# High-temperature expansion of the harmonic heat capacity

## Statement

**Premises and conventions.** A crystal has $M$ vibrational degrees of freedom with mass-weighted coordinates $Q=(Q_1,\dots,Q_M)$ and Hamiltonian

$$H=\tfrac12\,p\cdot p+\tfrac12\,Q\cdot D\,Q ,$$

where $D$ is a real symmetric, positive definite matrix independent of temperature. Its eigenvalues are the squared angular frequencies $\omega_j^2$, the largest being $\omega_{\max}^2$. The crystal is in canonical equilibrium at temperature $T$, with $\beta=1/kT$. The heat capacity $C$ is taken at fixed $D$. The spectral moments are

$$\mu_{2n}=\frac1M\sum_{j=1}^M\omega_j^{2n}=\frac1M\,\mathrm{tr}\,D^n .$$

**Expansion.** For $kT>\hbar\omega_{\max}/2\pi$,

$$\frac{C}{Mk}=1+\sum_{n=1}^{\infty}(-1)^n a_n\,\mu_{2n}\left(\frac{\hbar}{kT}\right)^{2n},\qquad a_n=\frac{(2n-1)\,|B_{2n}|}{(2n)!}=\frac{2(2n-1)\,\zeta(2n)}{(2\pi)^{2n}},$$

with Bernoulli numbers $B_{2n}$ and the Riemann zeta function $\zeta$. The first terms are

$$\frac{C}{Mk}=1-\frac{\mu_2}{12}\left(\frac{\hbar}{kT}\right)^2+\frac{\mu_4}{240}\left(\frac{\hbar}{kT}\right)^4-\frac{\mu_6}{6048}\left(\frac{\hbar}{kT}\right)^6+\cdots$$

For $N$ atoms moving in three dimensions $M=3N$. For $kT\le\hbar\omega_{\max}/2\pi$ the series diverges.

**Monatomic chain.** $N$ atoms of mass $m$ move along a line. Springs of force constant $K$ join neighbours and tie the two end atoms to fixed walls, so $M=N$. Put $\Omega=2\sqrt{K/m}$. As $N\to\infty$,

$$\mu_{2n}=\binom{2n}{n}\left(\frac Km\right)^n=\frac{1}{4^n}\binom{2n}{n}\,\Omega^{2n},$$

and for $kT>\hbar\Omega/2\pi$, with $t=(K/m)(\hbar/kT)^2$,

$$\frac{C}{Nk}=1-\frac{t}{6}+\frac{t^2}{40}-\frac{5t^3}{1512}+\cdots$$

**Limiting Debye temperature.** Let $\Theta(T)$ be the Debye temperature at which the $d$-dimensional Debye model has the same heat capacity per mode as the crystal at $T$. Then

$$k\Theta_\infty=k\lim_{T\to\infty}\Theta(T)=\hbar\sqrt{\frac{(d+2)\,\mu_2}{d}} .$$

For $d=3$ this is $\hbar\sqrt{5\mu_2/3}$. For the chain compared with a one-dimensional Debye model it is $\hbar\sqrt{3\mu_2}=\hbar\sqrt{6(K/m)}$.

## First derivation: energy levels and Bernoulli numbers

**Heat capacity of one mode.** An orthogonal transformation diagonalises $D$ and splits $H$ into $M$ independent oscillators with levels $\hbar\omega_j(v+\tfrac12)$, $v=0,1,2,\dots$ With $x_j=\hbar\omega_j/kT$, the geometric series gives

$$Z_j=\sum_{v=0}^\infty e^{-x_j(v+1/2)}=\frac{1}{2\sinh(x_j/2)} .$$

The mean energy is

$$U_j=-\frac{\partial\ln Z_j}{\partial\beta}=\frac{\hbar\omega_j}{2}\coth\frac{x_j}{2}=kT\,\frac{x_j}{2}\coth\frac{x_j}{2},$$

and its temperature derivative is

$$\frac{C_j}{k}=E(x_j),\qquad E(x)=\frac{(x/2)^2}{\sinh^2(x/2)} .$$

**Expansion of one mode.** The Bernoulli numbers are defined by $x/(e^x-1)=\sum_{r\ge0}B_rx^r/r!$. Since

$$\frac{x}{e^x-1}+\frac x2=\frac x2\coth\frac x2$$

is even in $x$, its series contains even powers:

$$\frac x2\coth\frac x2=\sum_{n=0}^\infty\frac{B_{2n}}{(2n)!}\,x^{2n}.$$

The poles nearest the origin lie at $x=\pm2\pi i$, so the radius of convergence is $2\pi$. Inserting the series in $U_j$ gives

$$U_j=k\sum_{n=0}^\infty\frac{B_{2n}}{(2n)!}\left(\frac{\hbar\omega_j}{k}\right)^{2n}T^{\,1-2n}.$$

A power series may be differentiated term by term inside its disc of convergence, whence

$$E(x)=1-\sum_{n=1}^\infty\frac{(2n-1)B_{2n}}{(2n)!}\,x^{2n}.$$

With $B_2=\tfrac16$, $B_4=-\tfrac1{30}$ and $B_6=\tfrac1{42}$, the coefficients of $x^2,x^4,x^6$ are $-\tfrac1{12},\tfrac1{240},-\tfrac1{6048}$. Because $B_{2n}=(-1)^{n+1}|B_{2n}|$ for $n\ge1$, the general coefficient is $(-1)^na_n$.

**Average over the spectrum.** If $kT>\hbar\omega_{\max}/2\pi$, every $x_j$ is below $2\pi$ and all $M$ series converge. Adding them and dividing by $M$ replaces $\omega_j^{2n}$ by $\mu_{2n}$. This is the stated expansion.

**Moments of the chain.** The displacements obey $m\ddot u_s=K(u_{s+1}-2u_s+u_{s-1})$ with $u_0=u_{N+1}=0$. The vectors $u_s=\sin[\pi js/(N+1)]$, $j=1,\dots,N$, solve this with

$$\omega_j=\Omega\sin\theta_j,\qquad\theta_j=\frac{\pi j}{2(N+1)} .$$

The angles are evenly spaced in $(0,\pi/2)$, so as $N\to\infty$ averages over modes become integrals:

$$\mu_{2n}=\frac{2}{\pi}\,\Omega^{2n}J_n,\qquad J_n=\int_0^{\pi/2}\sin^{2n}\theta\,d\theta .$$

Integration by parts gives $J_n=\frac{2n-1}{2n}J_{n-1}$ with $J_0=\pi/2$. Hence

$$\mu_{2n}=\Omega^{2n}\prod_{r=1}^n\frac{2r-1}{2r}=\frac{(2n)!}{4^n(n!)^2}\,\Omega^{2n}.$$

For every $N$ the $n$-th term of the series is bounded in magnitude by $a_n(\hbar\Omega/kT)^{2n}$. These bounds have a finite sum when $kT>\hbar\Omega/2\pi$, so the limit $N\to\infty$ may be taken term by term. With $\mu_2=2(K/m)$, $\mu_4=6(K/m)^2$ and $\mu_6=20(K/m)^3$ the series in $t$ follows.

## Second derivation: imaginary-time paths and traces

This route uses neither energy levels nor Bernoulli numbers.

**Partition function as a Gaussian integral.** Divide $\beta$ into $P$ slices of length $\varepsilon=\beta/P$, with $P$ odd. The potential is bounded below and its Boltzmann factor is integrable, so the trace form of the Trotter product formula gives $Z=\lim_{P\to\infty}Z_P$ with

$$Z_P=\mathrm{Tr}\left(e^{-\varepsilon p^2/2}\,e^{-\varepsilon Q\cdot DQ/2}\right)^P .$$

The free-particle kernel is

$$\langle Q|e^{-\varepsilon p^2/2}|Q'\rangle=(2\pi\hbar^2\varepsilon)^{-M/2}\exp\left[-\frac{|Q-Q'|^2}{2\hbar^2\varepsilon}\right].$$

Writing $Q^{(s)}$ for the coordinates at slice $s$, with $Q^{(P+1)}=Q^{(1)}$, one obtains

$$Z_P=(2\pi\hbar^2\varepsilon)^{-MP/2}\int\prod_{s=1}^P d^MQ^{(s)}\,\exp\left\{-\sum_{s=1}^P\left[\frac{|Q^{(s+1)}-Q^{(s)}|^2}{2\hbar^2\varepsilon}+\frac{\varepsilon}{2}\,Q^{(s)}\cdot DQ^{(s)}\right]\right\}.$$

A discrete Fourier transform over the slices turns the squared differences into factors $\lambda_l=4\sin^2(\pi l/P)$, $l=0,\dots,P-1$. The Gaussian integral cancels the prefactor and leaves

$$Z_P=\prod_{l=0}^{P-1}\det\left[\lambda_l+\left(\frac{\hbar\beta}{P}\right)^2D\right]^{-1/2}.$$

**Separating the classical factor.** The term $l=0$ equals $P^M(\hbar\beta)^{-M}(\det D)^{-1/2}$. For the others, set $z=1$ in $(z^P-1)/(z-1)=\prod_{l=1}^{P-1}(z-e^{2\pi il/P})$ and take the squared modulus:

$$\prod_{l=1}^{P-1}\lambda_l=P^2 .$$

Extracting $\lambda_l$ from each determinant therefore gives a factor $P^{-M}$, which cancels $P^M$. Thus

$$\ln Z_P=-M\ln(\hbar\beta)-\tfrac12\ln\det D-\frac12\sum_{l=1}^{P-1}\mathrm{tr}\ln\left[1+\frac{(\hbar\beta)^2D}{P^2\lambda_l}\right].$$

**Limit of many slices.** The terms $l$ and $P-l$ are equal, so the sum is twice that over $1\le l\le(P-1)/2$. There $\sin(\pi l/P)\ge2l/P$, hence $P^2\lambda_l\ge16l^2$, and each trace is at most $(\hbar\beta)^2\,\mathrm{tr}D/(16l^2)$. This bound is summable and independent of $P$. Since $P^2\lambda_l\to4\pi^2l^2$ at fixed $l$, dominated convergence yields

$$\ln Z=-M\ln(\hbar\beta)-\tfrac12\ln\det D-\sum_{l=1}^\infty\mathrm{tr}\ln\left[1+\frac{(\hbar\beta)^2D}{4\pi^2l^2}\right].$$

**Expansion in traces.** If $\hbar\beta\omega_{\max}<2\pi$, every logarithm can be expanded, and the double series over $l$ and $n$ converges absolutely. Summing over $l$ first gives

$$\ln Z=-M\ln(\hbar\beta)-\tfrac12\ln\det D+M\sum_{n=1}^\infty\frac{(-1)^n\zeta(2n)}{n}\left(\frac{\hbar\beta}{2\pi}\right)^{2n}\mu_{2n}.$$

The heat capacity is $C=k\beta^2\,\partial^2\ln Z/\partial\beta^2$. This operation turns $-M\ln\beta$ into $Mk$, and $\beta^{2n}$ into $2n(2n-1)k\beta^{2n}$. Therefore

$$\frac{C}{Mk}=1+\sum_{n=1}^\infty(-1)^n\,\frac{2(2n-1)\zeta(2n)}{(2\pi)^{2n}}\,\mu_{2n}(\hbar\beta)^{2n}.$$

With $\zeta(2)=\pi^2/6$, $\zeta(4)=\pi^4/90$ and $\zeta(6)=\pi^6/945$, the coefficients are again $-\tfrac1{12},\tfrac1{240},-\tfrac1{6048}$. Euler's formula $|B_{2n}|=2(2n)!\,\zeta(2n)/(2\pi)^{2n}$ identifies the two forms of $a_n$.

**Moments without frequencies.** For the chain, $D$ has diagonal entries $2(K/m)$ and nearest-neighbour entries $-K/m$. At a site more than $n$ places from both walls, $(D^n)_{ss}$ is $(K/m)^n$ times the constant term of

$$\left(2-z-\frac1z\right)^n=(-1)^n\,\frac{(1-z)^{2n}}{z^n},$$

which is $\binom{2n}{n}$. At most $2n$ sites lie nearer to a wall. Their diagonal entries lie between 0 and $\Omega^{2n}$, so their share of $\mathrm{tr}D^n/N$ vanishes as $N\to\infty$. The moments of the first derivation are recovered, and the same summable bounds permit the limit in the series.

## Proof of divergence and of the Debye limit

**Divergence.** For finite $M$, $\mu_{2n}\ge\omega_{\max}^{2n}/M$, and $\zeta(2n)>1$. The $n$-th term thus exceeds $\frac{2(2n-1)}{M}\left(\frac{\hbar\omega_{\max}}{2\pi kT}\right)^{2n}$ in magnitude. It grows without bound if $kT\le\hbar\omega_{\max}/2\pi$.

For the infinite chain, $\binom{2n}{n}$ is the largest of $2n+1$ binomial coefficients with sum $4^n$, so $\mu_{2n}\ge\Omega^{2n}/(2n+1)$. At $kT\le\hbar\Omega/2\pi$ the terms exceed $2(2n-1)/(2n+1)$ in magnitude, do not tend to zero, and the series diverges.

**Debye limit.** The $d$-dimensional Debye model has the normalised spectrum $d\,\omega^{d-1}/\omega_D^d$ on $0<\omega<\omega_D$, with $k\Theta=\hbar\omega_D$. Its heat capacity per mode, in units of $k$, is

$$f_d(y)=d\int_0^1s^{d-1}E(ys)\,ds=1-\frac{d}{12(d+2)}\,y^2+O(y^4),\qquad y=\frac{\Theta}{T}.$$

Since $\sinh v/v$ increases for $v>0$, $E$ decreases, and $f_d$ falls continuously from 1 to 0. The equation $f_d(\Theta/T)=C/(Mk)$ therefore has one solution $\Theta(T)$, and $\Theta/T\to0$ as $T\to\infty$. Equating the leading deviations from 1 and multiplying by $12T^2$ gives $\frac{d}{d+2}\Theta_\infty^2=\mu_2\hbar^2/k^2$, the stated limit.

## Worked model chain

Take a model chain of atoms with the mass of copper, 63.546 amu, and an assumed force constant $K=$ 25 N/m. The results belong to this model, not to copper metal.

The top frequency is $\Omega=$ 3.08 × 10¹³ rad/s, and the series converges above $\hbar\Omega/(2\pi k)=$ 37.4 K. The limiting Debye temperature is 288 K for $d=1$ and 215 K for $d=3$.

The last column below is the infinite-chain average

$$\frac{C}{Nk}=\frac2\pi\int_0^{\pi/2}E\left(\frac{\hbar\Omega}{kT}\sin\theta\right)d\theta .$$

| $T$ / K | $\hbar\Omega/kT$ | series through $n=3$ | series through $n=20$ | integral |
|---|---|---|---|---|
| 300 | 0.784 | 0.974980 | 0.974981 | 0.974981 |
| 150 | 1.57 | 0.906279 | 0.906333 | 0.906333 |
| 75 | 3.14 | 0.692336 | 0.703793 | 0.703793 |

In these rows the error of the sum through $n=3$ grows as the temperature falls.

How far down in temperature do the first few terms describe the heat capacity of the chain? The plot compares the sums through $n=1$, 2 and 3 with the infinite-chain integral, for atoms of mass 63.546 amu and $K=$ 25 N/m. The sums lie alternately below and above the integral, and each added term keeps the sum close to it down to a lower temperature.

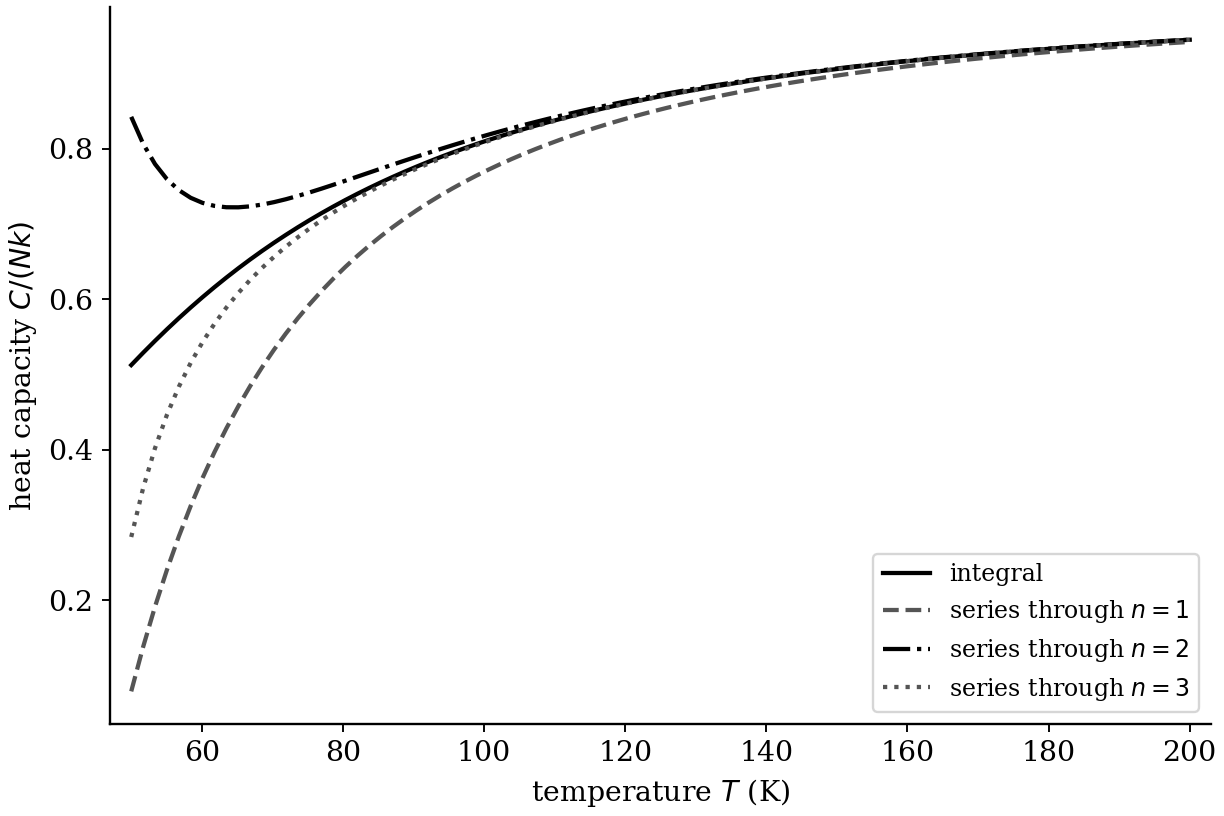

## What each route assumes

**Common premises.** Both routes assume a harmonic Hamiltonian with a positive definite, temperature-independent $D$, canonical equilibrium, and $kT>\hbar\omega_{\max}/2\pi$. The closed chain moments further assume equal masses, equal nearest-neighbour springs and $N\to\infty$.

**First route.** It assumes the normal-mode decomposition and the oscillator levels $\hbar\omega(v+\tfrac12)$. Its analytic input is the Taylor series of $(x/2)\coth(x/2)$ and the position of its nearest poles. The chain moments enter through the dispersion relation.

**Second route.** It assumes the Trotter product formula in its trace form, the free-particle kernel, and the interchange of limit and sum justified by the bound on $P^2\lambda_l$. Its analytic input is the set of zeta values. The chain moments enter through diagonal entries of powers of $D$, without a dispersion relation.